# Gap closing and coexistence in one-dimensional periodic media

**Question.** A wave equation has coefficients of period $a$. Find when the gap between two neighbouring bands closes, and with what slope the bands then cross. Express the condition through the one-period matrix, its trace, the scattering amplitudes of one cell and, for an even cell, half-cell solutions. Apply it to two-layer cells and to folded longitudinal acoustic phonons in a model GaAs/AlAs superlattice.

## 1. Premises and conventions

Consider

$$-(p\,y')'+q\,y=\lambda\rho\,y ,\qquad s\equiv p\,y' ,$$

where $p,q,\rho$ are real, bounded, piecewise continuous and of period $a$, with $p$ and $\rho$ bounded below by positive constants. The functions $y$ and $s$ are continuous, $\lambda$ is real, and a prime on $y$ means $d/dx$. Two cases are used:

- Schrödinger equation: $p=\hbar^2/2m$, $q=V$, $\rho=1$, $\lambda=E$.
- Longitudinal sound: $p$ is the stiffness, $q=0$, $\rho$ is the mass density, $\lambda=\omega^2$.

Let $(y_1,s_1)$ and $(y_2,s_2)$ be the solutions that start at $x=0$ from $(1,0)$ and $(0,1)$. Put

$$\Phi(x)=\begin{pmatrix}y_1&y_2\\ s_1&s_2\end{pmatrix},\qquad M=\Phi(a),\qquad D=\operatorname{tr}M .$$

The first-order system for $(y,s)$ has a traceless coefficient matrix, so $\det\Phi=1$. Its coefficients are linear in $\lambda$, so $M$ and $D$ are smooth functions of $\lambda$.

A Bloch state with real $k$ multiplies $(y,s)$ by $e^{ika}$ over one period. Hence $e^{ika}$ is an eigenvalue of $M$. The two eigenvalues have product 1, which gives

$$D=2\cos ka .$$

Real $k$ therefore exists if and only if $|D|\le2$. Let $\varepsilon=\pm1$. **A gap closes at $\lambda_0$** if $D(\lambda_0)=2\varepsilon$ and $|D|<2$ at all other points of some neighbourhood of $\lambda_0$: two bands then meet with no forbidden interval between them.

## 2. First derivative of the trace

Write $(y,s)^T{}'=A\,(y,s)^T$. Then

$$A=\begin{pmatrix}0&1/p\\ q-\lambda\rho&0\end{pmatrix},\qquad \partial_\lambda A=\begin{pmatrix}0&0\\-\rho&0\end{pmatrix}.$$

Differentiating $\Phi'=A\Phi$ with respect to $\lambda$ and using variation of constants, with $\partial_\lambda\Phi(0)=0$, gives

$$\partial_\lambda M=MB,\qquad B=\int_0^a\Phi^{-1}(\partial_\lambda A)\,\Phi\,dx .$$

Since $\det\Phi=1$,

$$\Phi^{-1}=\begin{pmatrix}s_2&-y_2\\-s_1&y_1\end{pmatrix},\qquad
B=\int_0^a\rho\begin{pmatrix}y_1y_2&y_2^2\\-y_1^2&-y_1y_2\end{pmatrix}dx .$$

From here on, primes on $D$ mean $d/d\lambda$. Taking the trace of $MB$,

$$D'=\int_0^a\rho\,\big[M_{21}y_2^2+(M_{11}-M_{22})\,y_1y_2-M_{12}y_1^2\big]dx. \tag{1}$$

The bracket is a quadratic form in $y_1,y_2$ with discriminant

$$(M_{11}-M_{22})^2+4M_{12}M_{21}=D^2-4\det M=D^2-4. \tag{2}$$

If $|D|<2$, the discriminant is negative and the form is definite, so $D'\ne0$: $D$ is strictly monotonic inside a band.

If $D=2\varepsilon$, the discriminant vanishes. The form is then $\sigma(\alpha y_1+\beta y_2)^2$ with $\sigma=\pm1$ and real $\alpha,\beta$, and

$$D'=\sigma\int_0^a\rho\,(\alpha y_1+\beta y_2)^2dx .$$

Because $\rho>0$ and $y_1,y_2$ are linearly independent, this is zero if and only if $\alpha=\beta=0$. That means $M_{12}=M_{21}=0$ and $M_{11}=M_{22}$. With $D=2\varepsilon$ it follows that

$$D=2\varepsilon,\ D'=0\quad\Longleftrightarrow\quad M=\varepsilon\mathbf 1. \tag{3}$$

The step from right to left follows by putting $M=\varepsilon\mathbf 1$ into (1).

## 3. Second derivative and the equivalence

Differentiating $D'=\operatorname{tr}(MB)$ once more gives

$$D''=\operatorname{tr}(MB^2)+\operatorname{tr}(M\,\partial_\lambda B).$$

At $M=\varepsilon\mathbf 1$ the last term is $\varepsilon\,\partial_\lambda\operatorname{tr}B=0$, because $B$ is traceless for every $\lambda$. With $g_{ij}=\int_0^a\rho\,y_iy_j\,dx$,

$$D''=\varepsilon\operatorname{tr}B^2=-2\varepsilon\,(g_{11}g_{22}-g_{12}^2). \tag{4}$$

The bracket is positive by the Cauchy–Schwarz inequality, which is strict for linearly independent functions. Hence $\varepsilon D''<0$.

The equivalence now follows in both directions.

- **Closing implies $M=\varepsilon\mathbf 1$.** At a closed gap $\varepsilon D$ has a local maximum, so $D'=0$, and (3) gives $M=\varepsilon\mathbf 1$.
- **$M=\varepsilon\mathbf 1$ implies closing.** Then $D=2\varepsilon$, $D'=0$ and $\varepsilon D''<0$, so $|D|<2$ on both sides of $\lambda_0$.

$$\boxed{\text{gap closes}\iff M=\pm\mathbf 1\iff D=\pm2\ \text{and}\ D'=0}$$

This is also the **coexistence condition**. When $M=\mathbf 1$, every solution has period $a$; when $M=-\mathbf 1$, every solution changes sign over $a$. Two linearly independent periodic, or antiperiodic, solutions then coexist at the same $\lambda$.

## 4. Slope of the crossing

Let $\lambda=\lambda_0+\delta$ and $k=k_0+\kappa$, with $e^{ik_0a}=\varepsilon$. The two expansions of $D$ are

$$D=2\varepsilon-\tfrac12\varepsilon|D''|\,\delta^2+O(\delta^3),\qquad D=2\varepsilon\cos\kappa a=2\varepsilon-\varepsilon a^2\kappa^2+O(\kappa^4).$$

Equating the leading terms gives

$$\boxed{\delta=\pm a\sqrt{\frac{2}{|D''|}}\;\kappa+O(\kappa^2)} \tag{5}$$

The bands cross linearly. For sound, $\lambda=\omega^2$. Since $dD/d\lambda=0$ at the crossing, $d^2D/d\omega^2=4\omega^2\,d^2D/d\lambda^2$ there, while $d\lambda=2\omega\,d\omega$. Formula (5) thus also gives $d\omega/dk$ when $D''$ is taken with respect to $\omega$.

## 5. Condition in terms of scattering

Place one cell, $0<x<a$, between uniform media with constants $p_0,q_0,\rho_0$ for which $K=\sqrt{(\lambda\rho_0-q_0)/p_0}$ is positive. Let $Z=p_0K$. The wave is $e^{iKx}+re^{-iKx}$ on the left and $te^{iKx}$ on the right, with $t=|t|e^{i\delta_t}$. Set $\tau=te^{iKa}$. Continuity of $y$ and $s$ requires

$$M\begin{pmatrix}1+r\\ iZ(1-r)\end{pmatrix}=\tau\begin{pmatrix}1\\ iZ\end{pmatrix}.$$

Here $\tau\neq0$, since $\tau=0$ would need $1+r=0$ and $1-r=0$ together. Multiplying by $M^{-1}$ and dividing by $\tau$,

$$\frac{1+r}{\tau}=M_{22}-iZM_{12},\qquad \frac{1-r}{\tau}=M_{11}+\frac{i}{Z}M_{21}.$$

The sum and the difference are

$$\frac2\tau=D+i\Big(\frac{M_{21}}Z-ZM_{12}\Big),\qquad \frac{2r}\tau=M_{22}-M_{11}-i\Big(ZM_{12}+\frac{M_{21}}Z\Big). \tag{6}$$

The real part of the first relation is $D=2\cos(Ka+\delta_t)/|t|$.

If $r=0$, the second relation gives $M_{11}=M_{22}$ and $M_{21}=-Z^2M_{12}$. Then $\det M=1$ reads $M_{11}^2+Z^2M_{12}^2=1$, and the first relation becomes $1/\tau=M_{11}-iZM_{12}$. So $|\tau|=1$, and with $\theta=Ka+\delta_t$,

$$M=\begin{pmatrix}\cos\theta&\sin\theta/Z\\-Z\sin\theta&\cos\theta\end{pmatrix}.$$

This equals $\pm\mathbf 1$ if and only if $\theta=n\pi$ with integer $n$. Conversely, $M=\pm\mathbf 1$ in (6) gives $r=0$ and $\tau=\pm1$. Therefore

$$\boxed{M=(-1)^n\mathbf 1\ \text{for some integer } n\iff r=0\ \text{and}\ Ka+\delta_t=n\pi}$$

Zero reflection alone does not suffice; the phase condition must hold as well.

## 6. Even cells

Let $p,q,\rho$ be even about $x=0$. Then $y_1,s_2$ are even and $y_2,s_1$ are odd. With all functions taken at $a/2$, the matrix from $-a/2$ to $a/2$ is

$$\tilde M=\Phi(\tfrac a2)\,\Phi(-\tfrac a2)^{-1}
=\begin{pmatrix}y_1&y_2\\s_1&s_2\end{pmatrix}\begin{pmatrix}s_2&y_2\\s_1&y_1\end{pmatrix}
=\begin{pmatrix}y_1s_2+y_2s_1&2y_1y_2\\2s_1s_2&y_1s_2+y_2s_1\end{pmatrix}.$$

Periodicity gives $\Phi(x+a)=\Phi(x)M$, so $\tilde M$ is similar to $M$. It has the same trace, and it equals $\pm\mathbf 1$ exactly when $M$ does. Using $y_1s_2-y_2s_1=1$,

$$\boxed{D-2=4\,s_1(\tfrac a2)\,y_2(\tfrac a2),\qquad D+2=4\,y_1(\tfrac a2)\,s_2(\tfrac a2)} \tag{7}$$

For constant $p$, rescale the second solution to unit initial derivative. The factors $p$ cancel, and the products become $4y_1'y_2$ and $4y_1y_2'$ at $a/2$, where primes mean $d/dx$.

If $\tilde M=\mathbf 1$, then $y_1s_2+y_2s_1=1$ together with the determinant gives $y_1s_2=1$. Both $y_1$ and $s_2$ are nonzero, so the off-diagonal entries require $y_2=s_1=0$. In the same way $\tilde M=-\mathbf 1$ requires $y_1=s_2=0$. The converses follow by substitution. A gap thus closes when both factors of one product in (7) vanish at the same $\lambda$.

## 7. Two-layer cells

Let layer $j=1,2$ have thickness $d_j$, constant coefficients and $\lambda\rho_j>q_j$. Put $\kappa_j=\sqrt{(\lambda\rho_j-q_j)/p_j}$, $Z_j=p_j\kappa_j$ and $\phi_j=\kappa_jd_j$. Solving the equation in one layer gives

$$L_j=\begin{pmatrix}\cos\phi_j&\sin\phi_j/Z_j\\-Z_j\sin\phi_j&\cos\phi_j\end{pmatrix}.$$

With $M=L_2L_1$ and $\zeta=Z_1/Z_2$,

$$D=2\cos\phi_1\cos\phi_2-(\zeta+\zeta^{-1})\sin\phi_1\sin\phi_2. \tag{8}$$

The condition $M=\varepsilon\mathbf 1$ means $L_2=\varepsilon L_1^{-1}$. Its off-diagonal entries are

$$\frac{\sin\phi_2}{Z_2}=-\varepsilon\frac{\sin\phi_1}{Z_1},\qquad Z_2\sin\phi_2=-\varepsilon Z_1\sin\phi_1 .$$

Multiplying the first by $Z_2^2$ and subtracting the second leaves $(Z_2^2-Z_1^2)\sin\phi_1=0$. For $Z_1\ne Z_2$ both sines must vanish. Conversely, if they vanish, $M=(-1)^{n_1+n_2}\mathbf 1$. Hence

$$\boxed{\phi_1=n_1\pi\ \text{and}\ \phi_2=n_2\pi,\qquad n_1,n_2=1,2,\dots} \tag{9}$$

**Kronig–Penney model.** Take $V=0$ over width $w$ and $V=V_0>0$ over width $b$. For $E>V_0$ the wave numbers are $K=\sqrt{2mE}/\hbar$ and $Q=\sqrt{2m(E-V_0)}/\hbar$. They differ, so $Z_1\neq Z_2$, and (9) reads $Kw=n\pi$ and $Qb=n'\pi$ at once. For $0<E<V_0$ the barrier matrix has trace $2\cosh(|Q|b)>2$, whereas $\pm L_w^{-1}$ has a trace of modulus at most 2. No gap closes there.

## 8. Folded acoustic phonons

For longitudinal sound along [001] in continuum elasticity, $p=C_{11}$ in each layer, and displacement and stress are continuous at the interfaces. With $v_j=\sqrt{C_{11,j}/\rho_j}$ and travel times $T_j=d_j/v_j$, one has $\phi_j=\omega T_j$ and $\zeta=\rho_1v_1/(\rho_2v_2)$. Condition (9) becomes

$$\omega_0=\frac{n_1\pi}{T_1}=\frac{n_2\pi}{T_2}.$$

Near $\omega_0$, (8) gives $d^2D/d\omega^2=-2\varepsilon\,[T_1^2+T_2^2+(\zeta+\zeta^{-1})T_1T_2]$. By (5) the crossing has the slope

$$\left|\frac{d\omega}{dk}\right|=\frac{a}{\sqrt{T_1^2+T_2^2+(\zeta+\zeta^{-1})T_1T_2}}. \tag{10}$$

**Data.** Layer 1 is GaAs and layer 2 is AlAs. The compiled value for AlAs is $C_{11}$ = 119.9 GPa (listed by Krieger, 1995). The model assumes the same stiffness in the GaAs layers and an assumed common cubic cell edge of 0.57 nm, with four formula units per cell. The atomic masses are 69.723 amu (Ga), 26.982 amu (Al) and 74.922 amu (As). All results below belong to this model.

**Layers.** The densities are 5190 kg/m³ (GaAs) and 3650 kg/m³ (AlAs). The sound velocities are $v_1$ = 4810 m/s and $v_2$ = 5730 m/s, and $\zeta$ = 1.19. Since $\zeta\ne1$, condition (9) applies.

**Closing the gap.** Choose $d_1$ = 5 nm and $n_1=n_2=1$. Then $T_1=T_2$ requires

$$d_2=d_1v_2/v_1,$$

which is 5.957 nm, so the period is 10.96 nm. Equation (8) reduces to

$$D=2-(2+\zeta+\zeta^{-1})\sin^2(\pi\omega/\omega_0).$$

The first return to $D=2$ above $\omega=0$ is at $\omega_0=\pi v_1/d_1$. There two bands cross at $k=0$. The crossing lies at $\omega_0/2\pi c$ = 16.04 cm⁻¹, or $\hbar\omega_0$ = 1.99 meV. By (10) its slopes are ±5250 m/s. Because $D(\omega_0+\delta)=D(\delta)$, this is also the sound velocity of the superlattice at $\omega\to0$.

**Same period, equal thicknesses.** Now let both layers be $a/2$ thick. Centre the cell in a GaAs layer and apply (7) with half-phases $\alpha=\phi_1/2$ and $\beta=\phi_2/2$:

$$D-2=-4\,(\sin\alpha\cos\beta+\zeta\cos\alpha\sin\beta)(\sin\alpha\cos\beta+\zeta^{-1}\cos\alpha\sin\beta).$$

The first positive zeros of the two factors lie at 15.79 cm⁻¹ and 16.03 cm⁻¹. Between them the factors have opposite signs, so $D>2$. The crossing is replaced by a gap of 0.240 cm⁻¹ at $k=0$.

The step from matched travel times to equal thicknesses, at the fixed period $a$ = 10.96 nm, is shown below through $D-2$ as a function of $\omega/2\pi c$. The matched curve touches zero from below at a single point, where the bands cross. The equal-thickness curve rises above zero between two separate zeros, and this interval is the gap.

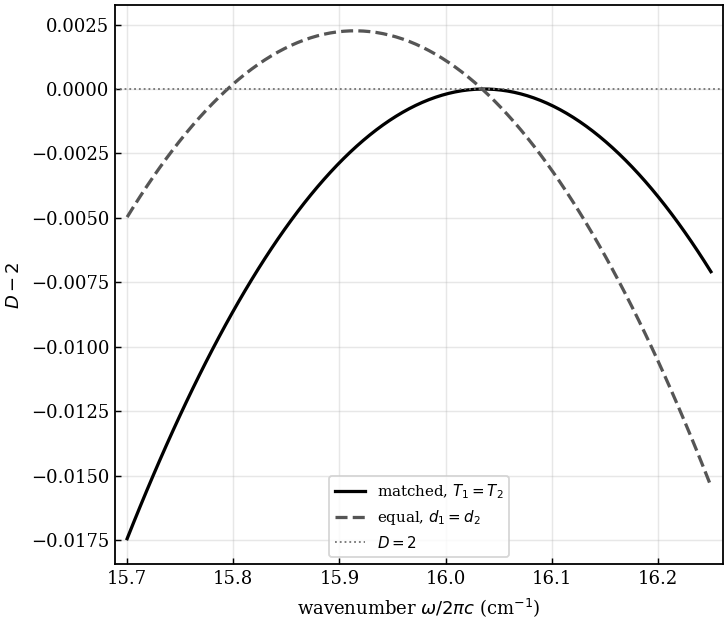

